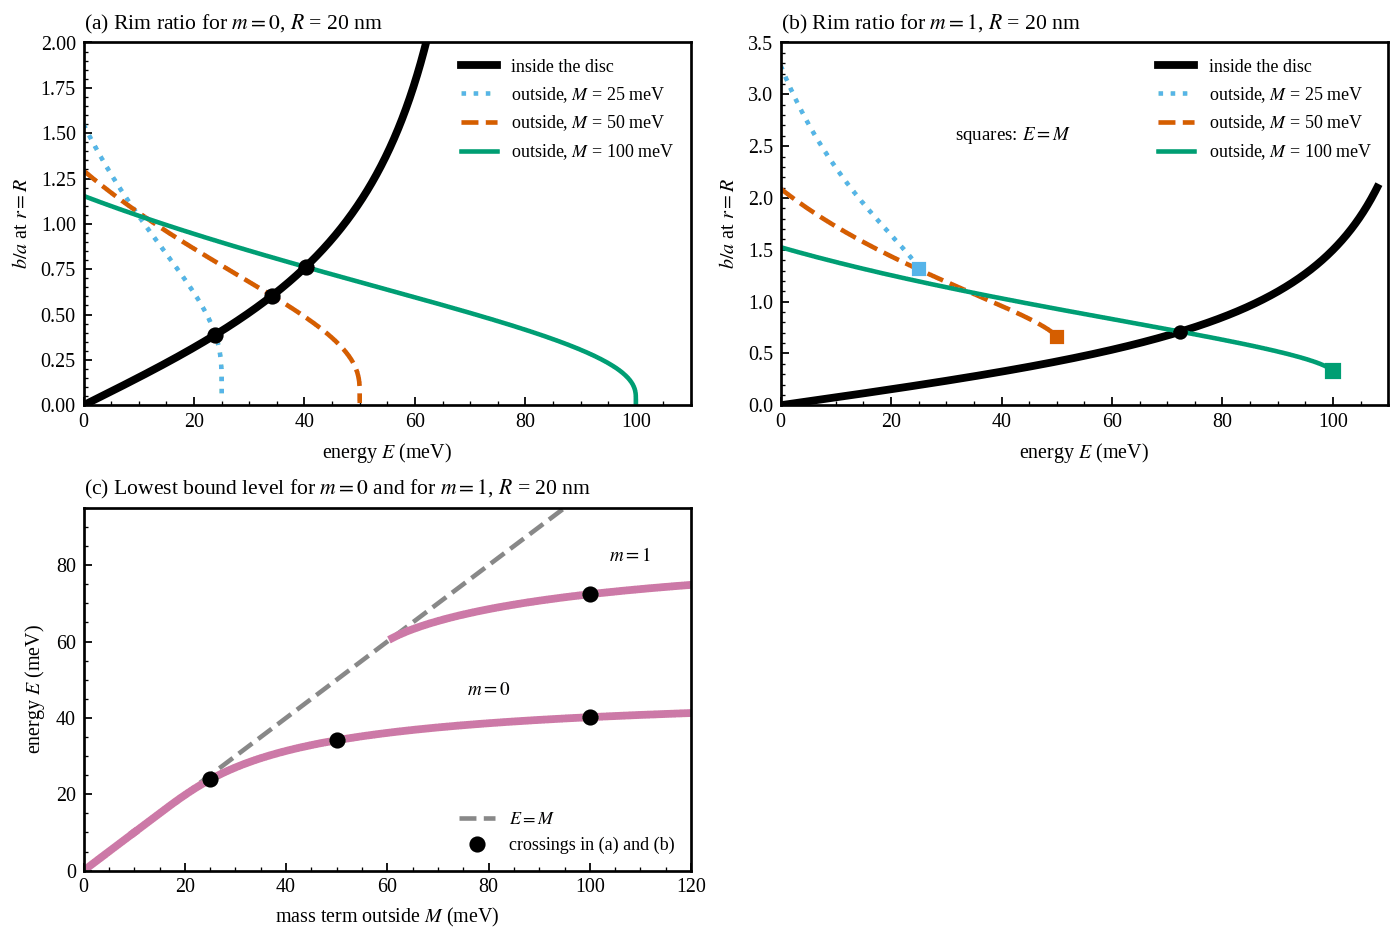

An electron in a graphene disc can be held by a mass term $M$ that opens a gap outside the rim. In the continuum model of one valley, its radial amplitudes on the two sublattices, $a$ and $b$, must both be continuous at the rim. A bound level therefore exists where the black curve, the ratio $b/a$ required by the disc, meets a coloured one, the ratio required by a decaying tail.

Follow the coloured curves to their right-hand ends, where $E=M$ and the tail ceases to decay exponentially. For angular index $m=0$, the outside amplitude $a$ then varies so slowly with distance that $b/a$ sinks to zero. The black curve starts at zero and rises, so a crossing is unavoidable, however small $M$ is.

For $m=1$, the limiting tail has $a\propto 1/r$ and $b\propto 1/r^2$, and the curve stops at a finite height,

$$\frac{b}{a}=\frac{\hbar v}{MR},$$

where $v$ is the electron velocity and $\hbar v/R=32.9$ meV here. As $M$ grows, this endpoint, marked by a square, moves down and right. A level appears when it reaches the black curve; for every larger $M$ the curves cross. Try $M=60$ meV: the square would sit at $32.9/60\approx0.55$. Compare that with the black curve in (b) at the same energy, and the starting point of the upper branch in (c) is explained.